# Saturation law of a spherical-cap cavity

## Statement

A plane cuts a cap from a hollow sphere of radius $\rho$. The remaining spherical surface, of area $A_w$, is the wall of the cavity. The flat disc in the cutting plane, of area $A_o$, is its opening, and $R=A_w/A_o>1$. Fluxes count molecules per area and time. The premises for one precursor pulse are these:

1. From $t=0$ on, molecules cross the opening inward with a constant flux $J_0$ and a cosine distribution of directions. The rim has no thickness, and molecules that leave do not return.
2. Molecules fly in straight lines without collisions in the gas. Flight times are set to zero, so the fluxes follow the coverage without delay.
3. A molecule that strikes the wall where the coverage is $\theta$ sticks with probability $s(1-\theta)$, with $0<s\le1$. Otherwise it leaves the point of impact with a cosine distribution.
4. Adsorbed molecules neither desorb nor move, and reaction products take no part. The coefficient $s$ and the saturation uptake per area $N_0$ are the same over the whole wall, and $\theta=0$ at $t=0$.

Then the coverage is uniform over the wall at all times and obeys

$$-\ln(1-\theta)+s(R-1)\,\theta=\frac{sJ_0t}{N_0}. \tag{1}$$

The flux striking the wall is also uniform:

$$J=\frac{J_0}{1+s(R-1)(1-\theta)}. \tag{2}$$

With $D=s(R-1)$ and $\tau=sJ_0t/N_0$, the explicit solution is

$$\theta=1-\frac{1}{D}\,W\!\left(De^{D-\tau}\right), \tag{3}$$

where $W$ is the principal branch of the Lambert function, defined by $W(z)e^{W(z)}=z$.

## Exchange of molecules on a sphere

An element $dA'$ that emits a flux $q$ with a cosine distribution delivers the flux $qK\,dA'$ to a point at distance $d$. Here $K=\cos\varphi\cos\varphi'/(\pi d^2)$, and $\varphi$, $\varphi'$ are the angles between the connecting line and the two normals. On a sphere the chord and the two radii form an isosceles triangle, so $\cos\varphi=\cos\varphi'=d/(2\rho)$ and

$$K=\frac{1}{4\pi\rho^2}. \tag{4}$$

A region that makes up a given fraction of the sphere and emits the flux $q$ therefore delivers that fraction of $q$ to every point of the sphere.

The opening can be treated in the same way. A ray that reaches the wall through the disc meets the removed cap when traced backward. The flux per solid angle and projected area is $J_0/\pi$ on each such ray and is conserved along it. The opening thus acts on the wall as the removed cap would if it were a cosine emitter of flux $J_0$.

A cap of height $h$ has area $2\pi\rho h$ and makes up the fraction $f=h/(2\rho)$ of the sphere. The radius $b$ of the disc obeys $b^2=h(2\rho-h)=4\rho^2f(1-f)$. Hence

$$A_w=4\pi\rho^2(1-f),\qquad A_o=4\pi\rho^2f(1-f),\qquad R=\frac1f. \tag{5}$$

Every wall point receives the direct flux $fJ_0=J_0/R$.

## The two-patch model

A single patch has one coverage by construction, so two patches are the smallest model in which uniformity can be tested. Divide the wall into two patches of any shape, with shares $w_1$ and $w_2=1-w_1$ of its area. They make up the fractions $f_i=(1-f)w_i$ of the sphere. Each has its own coverage $\theta_i$, sticking probability $\beta_i=s(1-\theta_i)$ and incident flux $J_i$. The initial free fractions $u_i=1-\theta_i(0)$ are allowed to differ, which relaxes the initial condition of premise 4.

### Fluxes

Patch $j$ re-emits the flux $(1-\beta_j)J_j$ and, by Eq. (4), delivers $f_j(1-\beta_j)J_j$ to both patches. Adding the direct flux gives

$$\begin{pmatrix}1-f_1(1-\beta_1)&-f_2(1-\beta_2)\\-f_1(1-\beta_1)&1-f_2(1-\beta_2)\end{pmatrix}\begin{pmatrix}J_1\\J_2\end{pmatrix}=fJ_0\begin{pmatrix}1\\1\end{pmatrix}. \tag{6}$$

The determinant is $f+f_1\beta_1+f_2\beta_2>0$, so the solution is unique. Subtracting the rows gives $J_1=J_2\equiv J$. Since $(1-f)/f=R-1$,

$$J=\frac{J_0}{1+(R-1)\bar\beta},\qquad \bar\beta=w_1\beta_1+w_2\beta_2. \tag{7}$$

The patches receive equal fluxes even when their coverages differ.

### Coverages

Each patch fills according to $N_0\,d\theta_i/dt=s(1-\theta_i)J$. In terms of the common exposure $x=(s/N_0)\int_0^tJ\,dt'$, the solution is

$$1-\theta_i=u_ie^{-x}. \tag{8}$$

Thus $\bar\beta=s\bar u e^{-x}$ with $\bar u=w_1u_1+w_2u_2$, and Eq. (7) becomes $d\tau/dx=J_0/J=1+D\bar u e^{-x}$. Integration from $x=0$ gives

$$x+D\bar u\left(1-e^{-x}\right)=\tau. \tag{9}$$

For $\bar u>0$, put $y=D\bar u e^{-x}$. Equation (9) then reads $ye^y=D\bar u\,e^{D\bar u-\tau}$, so

$$\theta_i=1-\frac{u_i}{D\bar u}\,W\!\left(D\bar u\,e^{D\bar u-\tau}\right). \tag{10}$$

By Eq. (8) the difference between the patches is $\theta_1-\theta_2=(u_2-u_1)e^{-x}$. Coverages that start equal stay equal. For $u_1=u_2=1$ one has $x=-\ln(1-\theta)$, the shares $w_i$ drop out, and Eqs. (9), (7) and (10) become Eqs. (1), (2) and (3).

## Comparison with the continuous wall

Let the coverage, and with it $\beta=s(1-\theta)$, vary with the position $\mathbf r$ on the wall. By Eq. (4) the flux obeys

$$J(\mathbf r)=fJ_0+\frac{1}{4\pi\rho^2}\int_{\rm wall}\left[1-\beta(\mathbf r')\right]J(\mathbf r')\,dA'. \tag{11}$$

The right side does not contain $\mathbf r$, so $J$ is uniform for any coverage pattern. Taking it out of the integral gives $J=fJ_0+(1-f)(1-\bar\beta)J$, with $\bar\beta$ the area average of $\beta$. This is Eq. (7).

Equations (8) to (10) follow as before, with $u_i$ replaced by $u(\mathbf r)$ and $\bar u$ by its area average. The choice $u(\mathbf r)=1$ proves the statement. A two-patch model with the same $\bar u$ has the same flux history as the continuous wall, so the division into patches introduces no error.

## Consequences

Equation (1) splits the time needed to reach a coverage $\theta$ into two terms:

$$t=\frac{N_0}{sJ_0}\ln\frac{1}{1-\theta}+(R-1)\,\theta\,\frac{N_0}{J_0}. \tag{12}$$

The first is the time $t_{\rm flat}$ of a flat surface, the limit $R\to1$. The second is the time in which the opening admits the molecules that cover the extra area $A_w-A_o$ to the coverage $\theta$. This delay is independent of $s$ and tends to $(R-1)N_0/J_0$ as $\theta\to1$. Neither term depends on $\rho$ at fixed $R$.

Up to the time $t$, a number $A_oJ_0t$ of molecules has entered and $A_wN_0\theta$ have been adsorbed. The captured fraction is therefore

$$\eta=\frac{RN_0\theta}{J_0t}=\frac{sR\,\theta}{\tau}. \tag{13}$$

At the start of the pulse $\tau\to(1+D)\theta$, so $\eta\to sR/(1+D)$.

## Example: ZnO from diethylzinc in a glass microbubble

Take a nearly closed bubble with $R=$ 1000. By Eq. (5) the radius of its opening is 0.0632 times the radius of the sphere. The wall is taken to be fully reactive at the start of the pulse, and each adsorbed molecule supplies one Zn atom. The model has an assumed sticking coefficient $s=$ 0.01 and an assumed growth per cycle $g=$ 0.2 nm of ZnO at bulk density. The times below rest on these two parameters and are results of the model.

The compiled room-temperature lattice constants of wurtzite ZnO are $a=$ 3.25 Å and $c=$ 5.207 Å (arXiv:1206.3780). The cell, of volume $\sqrt3\,a^2c/2$, holds two Zn atoms. Hence $N_0=4g/(\sqrt3\,a^2c)$, which is 8.40 nm⁻².

Outside the bubble, diethylzinc of molecular mass $m=$ 123.5 amu is an ideal gas at $p=$ 1 Pa and $T=$ 450 K. The Hertz–Knudsen formula $J_0=p/\sqrt{2\pi mk_BT}$ gives 1.12 × 10¹⁸ cm⁻² s⁻¹. The time scale $N_0/(sJ_0)$ is then 75.1 ms, and $D=$ 9.99. At the start of the pulse $J/J_0=$ 0.0910 and $\eta=$ 0.910.

The table compares Eq. (1) with the two-patch model for $w_1=$ 0.25 and $u_1=u_2=1$. The two-patch time is the numerical integral $t=(N_0/s)\int_0^x dx'/J_1$, with $J_1$ obtained by inverting the matrix of Eq. (6).

| $\theta$ | $J/J_0$ | $t_{\rm flat}$ (s) | $t$, Eq. (1) (s) | $t$, two patches (s) | $\eta$ |
|---|---|---|---|---|---|
| 0.5 | 0.167 | 0.0521 | 0.4274 | 0.4274 | 0.879 |
| 0.9 | 0.500 | 0.173 | 0.8486 | 0.8486 | 0.797 |
| 0.99 | 0.909 | 0.346 | 1.089 | 1.089 | 0.683 |
| 0.999 | 0.990 | 0.519 | 1.269 | 1.269 | 0.592 |

The two cavity columns agree. Reaching $\theta=$ 0.99 takes 3.15 times as long as on a flat surface, and the delay tends to 0.751 s at saturation.

The time $t$ since the start of the pulse runs along the horizontal axis of the figure, which shows the coverage from Eq. (3) for $R=$ 1000 and $s=$ 0.01, the two-patch values of the table, and a flat surface with the same $s$, $N_0$ and $J_0$. The bubble at first fills almost linearly, a little below the line $\theta=J_0t/(RN_0)$ that would hold if every entering molecule were captured, and bends away from it as the wall nears saturation. The horizontal distance between the curves of the flat surface and the bubble is the delay $(R-1)\,\theta N_0/J_0$ of Eq. (12).

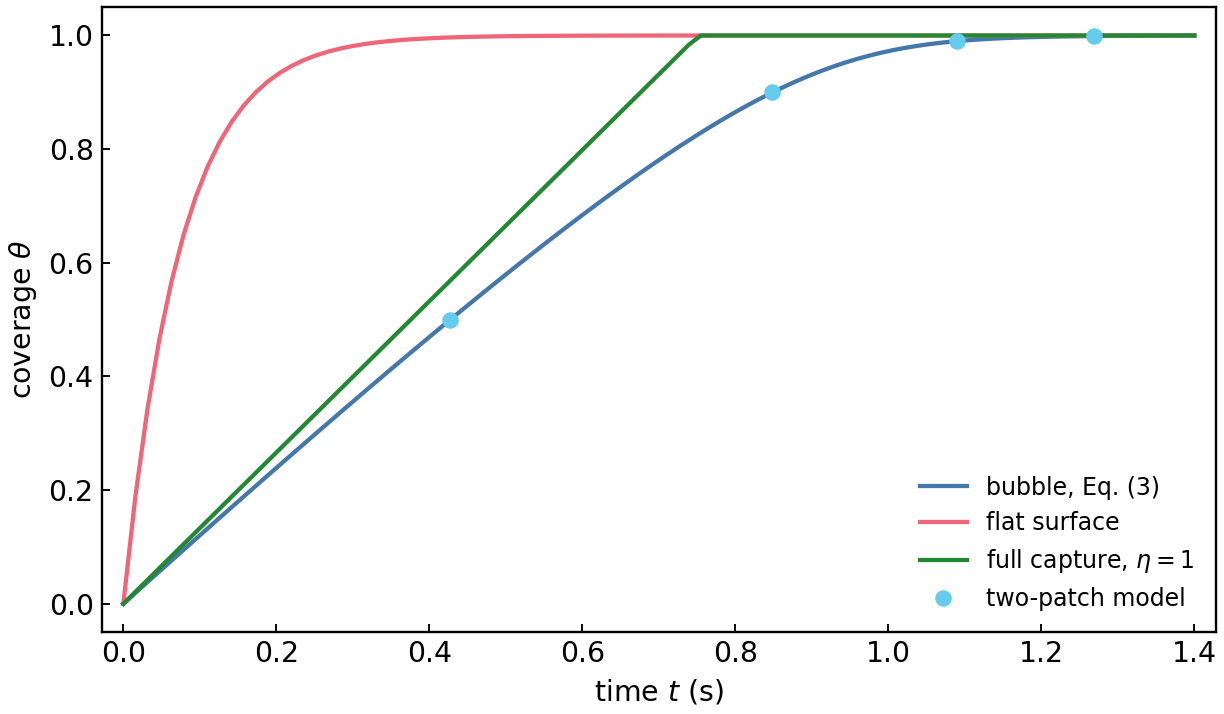

For an unequal start, let patch 1 begin at the coverage 0.8 and patch 2 at zero, so that $\bar u=$ 0.800. Equation (9) then gives 0.9405 s for patch 2 to reach the coverage 0.99, and the numerical integral gives 0.9405 s. At that moment patch 1 has the coverage 0.998. Patch 2 gets there sooner than on the initially empty wall, because the partly covered patch 1 re-emits more of the molecules that strike it.